Finite polymer thickness in the pinhole limit of a barrier coating

A polymer sheet of thickness L carries an impermeable coating with n pinholes per unit area, each a disc of radius a. For isolated holes and L ≫ a, the steady permeation flux per unit area of sheet is

J∞ = 4 n a D Δc, (1)

where D is the diffusion coefficient of the permeant in the polymer and Δc is the difference between its dissolved concentrations at the holes and at the back face. The thickness is absent from (1) because the condition L ≫ a is used to replace the sheet by a half-space, which the subscript ∞ denotes. We drop this assumption and derive the first correction in a/L, with a bound on the remainder.

Premises

The polymer fills 0 < z < L, and the coating is a layer of zero thickness in the plane z = 0. The permeant obeys Fick's law with constant D, and the state is steady. Wherever the polymer is uncovered it is in equilibrium with the adjacent gas, so that the concentration c equals c₁ in the holes and c₂ on the back face z = L, with Δc = c₁ − c₂ > 0. The holes are isolated: each is treated as the sole opening in the coating. Then J = nQ, where Q is the amount passing through one hole per unit time.

Let r be the distance from the axis of a hole. The excess concentration u = c − c₂ satisfies Laplace's equation and vanishes at z = L and as r → ∞. In the plane z = 0 it obeys u = Δc for r < a and ∂u/∂z = 0 for r > a.

The flux density entering the polymer, j(r) = −D ∂u/∂z at z = 0, vanishes outside the hole. With J₀ the Bessel function of order zero, its Hankel transform is

ĵ(k) = ∫₀^a j(r) J₀(kr) r dr,

and Q = 2π ĵ(0). The concentration is

u(r,z) = (1/D) ∫₀^∞ ĵ(k) J₀(kr) [sinh k(L − z)/cosh kL] dk. (2)

Each component of (2) solves Laplace's equation and vanishes at z = L, and −D ∂u/∂z at z = 0 is the inverse Hankel transform of ĵ. The remaining condition, u = Δc in the hole, is an integral equation for the flux density:

D Δc = ∫₀^∞ ĵ(k) J₀(kr) tanh(kL) dk for r < a. (3)

Where the assumption enters

The thickness appears in (3) through the factor tanh(kL), and the half-space assumption replaces this factor by 1. To solve the resulting equation, define the distribution p(r) = 1/[2πa√(a² − r²)], whose integral over the hole is 1. Two standard Bessel integrals are

∫₀^a p(r) J₀(kr) 2πr dr = sin(ka)/(ka) ≡ s(k), (4)

∫₀^∞ s(k) J₀(kr) dk = π/(2a) for r < a. (5)

By (4), the choice j = Qp has ĵ = Qs/(2π). By (5), it makes the right side of (3), with tanh(kL) replaced by 1, equal to Q/(4a) at every point of the hole. Hence

Q∞ = 4aDΔc,

which gives (1). Straight diffusion through the open area would carry πa²DΔc/L, and Q∞ is 4L/(πa) times this flow.

The first correction

Write tanh(kL) = 1 − w(k), with

w(k) = 2/[exp(2kL) + 1].

Multiply (3) by p(r) and integrate over the hole. The left side is unchanged, and (4) turns J₀(kr) into s(k):

D Δc = ∫₀^∞ ĵ s dk − ∫₀^∞ ĵ s w dk.

In the first integral, insert the definition of ĵ and use (5). The result is Q/(4a), whatever the distribution of the flux over the hole. In the second, put ĵ = Qf/(2π), so that f(k) is the flux-weighted mean of J₀(kr) over the hole. Multiplication by 4a/Q gives

Q∞/Q = 1 − (2a/π) ∫₀^∞ f(k) s(k) w(k) dk. (6)

The function w decays exponentially on the scale k ≈ 1/L, whereas f and s start from 1 and vary on the scale k ≈ 1/a. The leading term for a ≪ L therefore follows from setting fs = 1. Expanding w in powers of exp(−2kL), with sums over m = 1, 2, 3, …, we find

w = 2 Σ (−1)^(m+1) exp(−2mkL),

∫₀^∞ w dk = (1/L) Σ (−1)^(m+1)/m = (ln 2)/L. (7)

With ε = a/L, equation (6) becomes

Q∞/Q = 1 − βε + ρ, β = (2 ln 2)/π = 0.4413, (8)

where the remainder is

ρ = (2a/π) ∫₀^∞ (1 − fs) w dk.

The correction raises the flow. The back face holds the concentration at c₂ at a finite distance from the hole, and this lowers the diffusion resistance Δc/Q from 1/(4aD) by (ln 2)/(2πDL) at leading order, an amount independent of the hole radius.

A bound on the remainder

By the maximum principle, u takes its largest value in the hole, so j ≥ 0 there and f is a mean with nonnegative weights. The inequalities |J₀(x)| ≤ 1 and J₀(x) ≥ 1 − x²/4 then give |f| ≤ 1 and 1 − f ≤ k²a²/4. Likewise |s| ≤ 1 and 1 − s ≤ k²a²/6. Since 1 − fs = (1 − f) + f(1 − s),

0 ≤ 1 − fs ≤ (5/12) k²a².

Term-by-term integration of the series for w gives ∫₀^∞ k²w dk = 3ζ(3)/(8L³), where ζ is the Riemann zeta function. Therefore

0 ≤ ρ ≤ γε³, γ = 5ζ(3)/(16π) = 0.120. (9)

The resistance thus has no term of order ε². Under the stated premises, and for βε < 1, the flux lies between two limits:

1/(1 − βε + γε³) ≤ J/J∞ ≤ 1/(1 − βε). (10)

Up to a relative error of order ε³, the corrected pinhole law is

J = 4 n a D Δc/[1 − (2 ln 2/π)(a/L)], (11)

and its first-order form is J = J∞(1 + βε). The ratio of the flow through a hole to the open-area flow becomes

Q/(πa²DΔc/L) = 4L/(πa) + (8 ln 2)/π² + O(ε). (12)

Size of the correction

Consider water passing through an aluminium film on polypropylene of thickness L = 25 µm. We represent it by a model that obeys the premises above, with the assumed values a = 1 µm, n = 10 mm⁻², D = 1 × 10⁻¹³ m²/s and Δc = 10 mol/m³. The results that follow belong to this model.

Here ε = 0.040. Equation (1) gives J∞ = 4.00 × 10⁻¹¹ mol/(m² s), and (11) gives J = 4.07 × 10⁻¹¹ mol/(m² s). The increase is 1.80%, of which the first-order term βε supplies 1.77%. By (9), the remainder ρ is at most 7.7 × 10⁻⁶. Each hole carries 32.4 times the open-area flow, against 31.8 in the half-space limit; the leading part of the difference is the constant in (12), which equals 0.562.

The relative correction contains neither D, Δc nor n. For the same sheet and several assumed radii, (10) brackets the increase J/J∞ − 1 as follows.

a (µm) | a/L | lower limit (%) | upper limit (%)
0.1 | 0.0040 | 0.1768 | 0.1768
1 | 0.040 | 1.796 | 1.797
2.5 | 0.10 | 4.603 | 4.616
5 | 0.20 | 9.565 | 9.680

Equation (1) underestimates the flux in every case, and the increase stays below one tenth for radii up to a fifth of the thickness.

The increase J/J∞ − 1 is plotted against ε = a/L, its only parameter, as the two limits from (10) and the first-order term βε; the half-space law (1) corresponds to zero. The limits nearly coincide up to ε = 0.20, where they differ by 0.1 percentage point, and they separate for larger holes as the bound γε³ on the remainder grows. The first-order term lies below both over the range shown, so it too underestimates the flux.

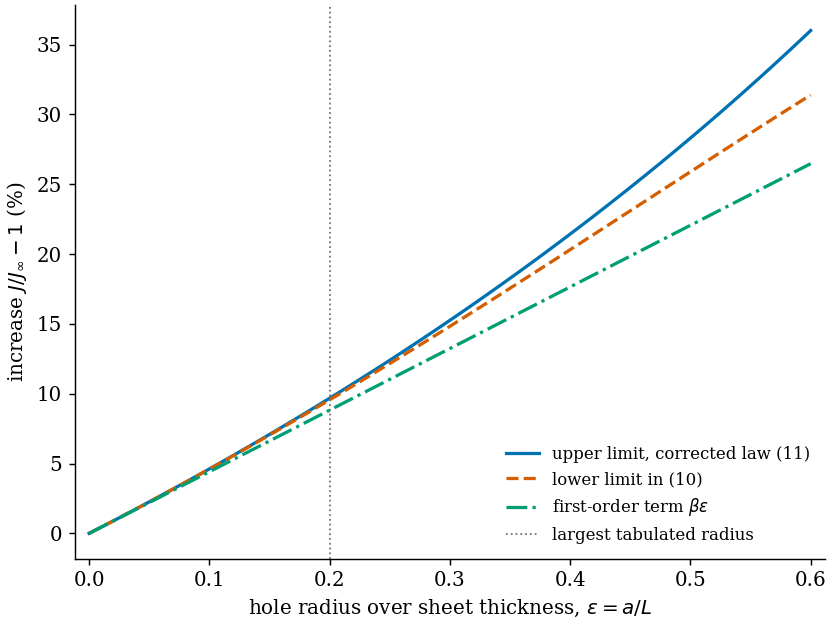

The correction also restores a dependence on thickness. By (11), doubling L at fixed a multiplies the flux by (1 − βε)/(1 − βε/2). For the model with a = 1 µm, this lowers the flux through the coated sheet by 0.89%, whereas the flux DΔc/L through an uncoated sheet is halved.